QUESTION: Charge lost to a leakage current that switches between two values: frozen spread or random walk?

I model the storage node of a DRAM cell whose leakage current switches at random between a low value and a high value. The low value is I₀ and the high value is I₀ + ΔI. The switching is stationary, the probability of finding the cell in its leaky state is p, and the correlation time is τ. The cell is written and then held for a time t.

What is the variance of the charge lost during the hold? If I treat the loss as a random walk, the variance grows in proportion to t. For a hold of 64 ms and τ = 100 s this gives me a standard deviation larger than the whole distance between the smallest and the largest possible loss, so something is wrong. I would like a derivation that covers slow and fast switching together and shows where the random walk comes in.

ANSWER

The variance is

Var Q = 2 ΔI² p(1−p) τ² [ t/τ − 1 + exp(−t/τ) ].

For t much shorter than τ it grows as t², and the loss takes one of two values. For t much longer than τ it grows as t, and the loss is a random walk about its mean. Your hold belongs to the first case. The derivation follows.

1. Premises and conventions

(a) The leakage current at time s after the write is I(s) = I₀ + ΔI n(s). Here n(s) is 0 in the quiet state and 1 in the leaky state, and I₀ ≥ 0 and ΔI > 0 are constants. In particular, they do not change as the stored voltage drops during the hold.

(b) n(s) is a Markov process. A quiet cell turns leaky at the constant rate a, and a leaky cell turns quiet at the constant rate b. Both rates are positive.

(c) The process is stationary, and writing the cell does not influence n. At the start of the hold the cell is therefore leaky with the stationary probability p.

(d) The lost charge is Q = ∫ I(s) ds, taken from s = 0 to s = t. Charge is treated as continuous, so the shot noise of single electrons is left out and all randomness in Q comes from the switching.

Means and variances refer to an ensemble: many independent cells with the same I₀, ΔI, a and b, each held once for the time t. E denotes the ensemble mean.

2. The correlation function of the switching

Let P(s) be the probability that n(s) = 1. Gain from the quiet state and loss from the leaky state give

dP/ds = a(1 − P) − bP = a − (a + b)P.

Setting the derivative to zero gives the stationary probability. The rate in front of P sets the relaxation time:

p = a/(a + b),  τ = 1/(a + b).

Solved for the rates, these read

a = p/τ,  b = (1 − p)/τ.

The correlation time τ thus differs from the mean dwell times, which are 1/a = τ/p in the quiet state and 1/b = τ/(1 − p) in the leaky state.

Now suppose the cell is known to be leaky at time s. The same equation with the starting value P = 1 has the solution

Prob( n(s+u) = 1, given n(s) = 1 ) = p + (1 − p) exp(−u/τ),  u ≥ 0.

The product n(s) n(s+u) equals 1 when the cell is leaky at both times and 0 otherwise. Its mean is therefore the probability p of being leaky at s, times the conditional probability just found:

E[ n(s) n(s+u) ] = p² + p(1 − p) exp(−u/τ).

Subtracting the product of the two means, p², leaves the covariance

C(u) = p(1 − p) exp(−u/τ).

By stationarity it depends on the separation of the two times alone, so for either order of the times u is replaced by |u|.

3. The variance of the lost charge

Let T = ∫ n(s) ds, from 0 to t, be the time spent in the leaky state during the hold. Then

Q = I₀ t + ΔI T.

Since n is bounded, mean and integral may be exchanged. With E[n] = p this gives

E[Q] = (I₀ + p ΔI) t.

The term I₀ t is not random, so Var Q = ΔI² Var T. The variance of T is the double integral of the covariance:

Var T = ∫ ds ∫ ds′ C(|s − s′|),  both from 0 to t.

The integrand is symmetric in s and s′, so the integral is twice its part with s′ > s. In that part put s′ = s + u. For a given separation u, the earlier time s runs from 0 to t − u, an interval of length t − u. Hence

Var T = 2 p(1 − p) ∫ (t − u) exp(−u/τ) du,  u from 0 to t.

Integrate by parts, with −τ exp(−u/τ) as the antiderivative of the exponential. The boundary term −τ(t − u) exp(−u/τ) vanishes at u = t and contributes τt from u = 0. The remaining term is −τ ∫ exp(−u/τ) du = −τ² [1 − exp(−t/τ)]. Together,

∫ (t − u) exp(−u/τ) du = τt − τ² + τ² exp(−t/τ) = τ² [ t/τ − 1 + exp(−t/τ) ].

Multiplication by 2 ΔI² p(1 − p) gives the result:

Var Q = 2 ΔI² p(1 − p) τ² [ t/τ − 1 + exp(−t/τ) ].

4. The narrowing factor

Put x = t/τ and write the variance as

Var Q = ΔI² t² p(1 − p) g(x),  g(x) = 2 [x − 1 + exp(−x)] / x².

Substituting u = ts in the integral of section 3 gives a second form of the same factor:

g(x) = 2 ∫ (1 − s) exp(−xs) ds,  s from 0 to 1.

Three properties follow.

First, g decreases as x grows, because exp(−xs) does so for every s > 0. At a fixed hold time and fixed p, faster switching (smaller τ) therefore narrows the distribution of the lost charge while its mean stays the same. This is motional narrowing.

Second, 1 − xs ≤ exp(−xs) ≤ 1. Inserting these bounds into the integral gives

1 − x/3 ≤ g(x) ≤ 1.

Third, x − 1 + exp(−x) < x for x > 0, so

g(x) < 2/x.

The second property controls slow switching and the third controls fast switching.

5. Slow switching: a frozen, two-valued loss

For x → 0 the factor g tends to 1, and

Var Q → ΔI² t² p(1 − p).

This is the variance of a quantity that equals I₀ t with probability 1 − p and (I₀ + ΔI) t with probability p. The distribution itself, and not merely its variance, takes this form. To see this, count the cells that do not switch during the hold.

A cell that starts quiet stays quiet with probability exp(−at), and one that starts leaky stays leaky with probability exp(−bt). With a = p/τ and b = (1 − p)/τ,

Prob( Q = I₀ t ) = (1 − p) exp(−px),

Prob( Q = (I₀ + ΔI) t ) = p exp(−(1 − p)x).

All other cells switch at least once and lose an intermediate charge. Their share is

(1 − p)[1 − exp(−px)] + p[1 − exp(−(1 − p)x)] ≤ 2p(1 − p)x,

where 1 − exp(−y) ≤ y was used in both terms. As x → 0 this share vanishes and the two sharp values remain.

6. Fast switching: a random walk about the mean

For x → ∞ the bracket in the variance approaches x, so

Var Q → 2 ΔI² p(1 − p) τ t.

This is diffusive growth, Var Q = 2Dt with D = ΔI² p(1 − p) τ. Relative to the frozen value, the standard deviation is reduced by the factor √(2τ/t).

The two sharp values have by now merged into a Gaussian, which the characteristic function of T shows. Let v₀(t) be the mean of exp(iξT) restricted to cells that are quiet at time t, and v₁(t) the same for cells that are leaky. Switching exchanges the two groups, and T grows at unit rate in the leaky group:

dv₀/dt = −a v₀ + b v₁,

dv₁/dt = a v₀ − b v₁ + iξ v₁.

Solutions of the form exp(λt) require

λ² + (1/τ − iξ) λ − iaξ = 0.

At ξ = 0 the roots are 0 and −1/τ. For small ξ, insert λ = c₁ξ + c₂ξ² + … for the root that starts at 0. The terms of order ξ give c₁/τ = ia, so c₁ = iaτ = ip. The terms of order ξ² give c₁² + c₂/τ − ic₁ = 0, so c₂ = τ(p² − p) = −p(1 − p)τ. Hence

λ = ipξ − p(1 − p) τ ξ² + terms of order ξ³.

At ξ = 0 the stationary starting state belongs entirely to the root λ = 0. By continuity, the weight of this root in v₀ + v₁ tends to 1 as ξ → 0, and the other root contributes a term that decays in time.

Now set ξ = η/√t with η fixed, and let t → ∞ at fixed τ. In λt the cubic terms vanish as 1/√t. After removal of the mean pt,

E[ exp( iη(T − pt)/√t ) ] → exp( −p(1 − p) τ η² ).

This is the characteristic function of a Gaussian with variance 2p(1 − p)τ. By Lévy's continuity theorem the distribution of (T − pt)/√t converges to that Gaussian, in agreement with the variance above.

7. What the frozen limit means for one cell

The variance describes the ensemble. To see what a single cell does, let it be rewritten and held again and again without pauses, and compare its first hold with the hold that begins mt later (m = 1, 2, …). The covariance of the two losses is ΔI² p(1 − p) times the integral of exp(−(s′ − s)/τ), with s from 0 to t and s′ from mt to (m + 1)t. The integrand is a product of a function of s and a function of s′, and the integral equals

τ² [1 − exp(−x)]² exp(−(m − 1)x).

Dividing by the variance gives the correlation coefficient

ρₘ = exp(−(m − 1)x) [1 − exp(−x)]² / ( 2[x − 1 + exp(−x)] ).

For x → 0 at fixed m it tends to 1: the cell repeats its loss from hold to hold. The correlation falls by the factor e after every further τ/t holds. The frozen spread is thus a spread between cells.

8. Consequence for retention

Let the cell lose its datum when Q exceeds a budget B that lies between the two sharp values, I₀ t < B < (I₀ + ΔI) t. Every cell that stays leaky fails and every cell that stays quiet survives, so the failure probability obeys

p exp(−(1 − p)x) ≤ Prob(Q > B) ≤ 1 − (1 − p) exp(−px).

Both bounds tend to p as x → 0. The mean loss then does not decide about failure.

If the mean loss is below B, Chebyshev's inequality gives a second bound that holds for every x:

Prob(Q > B) ≤ Var Q / (B − E[Q])².

Since g(x) < 2/x, it tends to zero for fast switching at fixed t and p. In that limit the mean loss does decide.

9. Numerical illustration: your hold

Take t = 64 ms and τ = 100 s. The other parameters are assumed values of a model cell: p = 0.2, I₀ = 2 fA, ΔI = 20 fA and B = 1 fC.

The ratio of the times is x = 6.40 × 10⁻⁴. The mean dwell times are 500 s in the quiet state and 125 s in the leaky state.

The two sharp losses are

I₀ t = 0.128 fC and (I₀ + ΔI) t = 1.41 fC.

The mean loss is 0.384 fC, which is below the budget. The full formula gives the standard deviation

√(Var Q) = 0.512 fC.

The narrowing factor g falls short of 1 by 2.13 × 10⁻⁴, so the variance is the frozen one to within this fraction. At most a share 2.05 × 10⁻⁴ of the cells switches during the hold. The correlation coefficient of two consecutive holds of one cell falls short of 1 by 4.27 × 10⁻⁴.

The failure probability lies between 0.199898 and 0.200102. A cell fails essentially when it is in its leaky state, although the mean loss is within the budget.

The random-walk formula 2 ΔI² p(1 − p) τ t would give a standard deviation of 28.6 fC. That exceeds the full distance ΔI t = 1.28 fC between the smallest and the largest possible loss, which is the contradiction you met. The formula was derived for t much longer than τ, and here t is much shorter.

The standard deviation √(Var Q) is plotted against the correlation time τ, with the hold time fixed at 64 ms, p = 0.2 and ΔI = 20 fA. The full formula follows the random walk where τ is much shorter than the hold and levels off at the frozen value where τ is much longer. The random-walk line keeps rising instead, and at your τ it lies far above the full distance ΔI t.

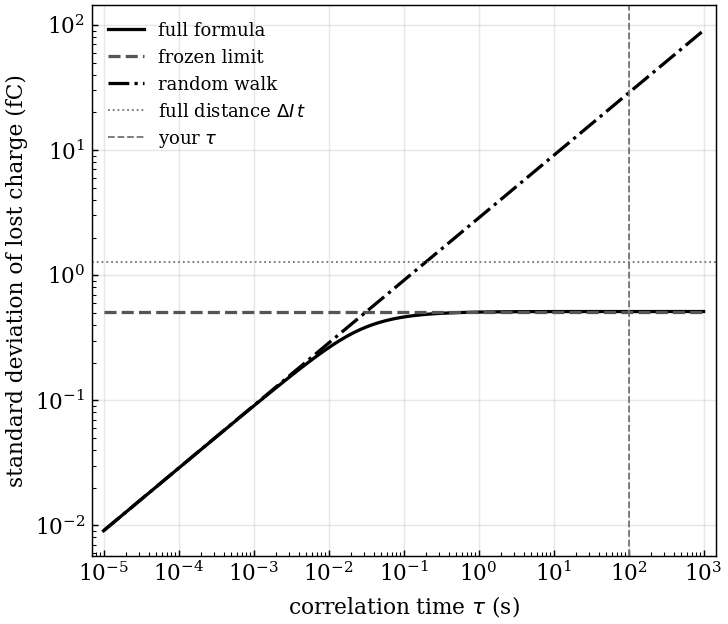

For contrast, keep everything except the correlation time and assume τ = 0.064 ms. The mean loss is unchanged, but the standard deviation shrinks to 0.0229 fC, and Chebyshev's inequality limits the failure probability to at most 0.00138. The same two currents, with the same probabilities, now average out within each hold.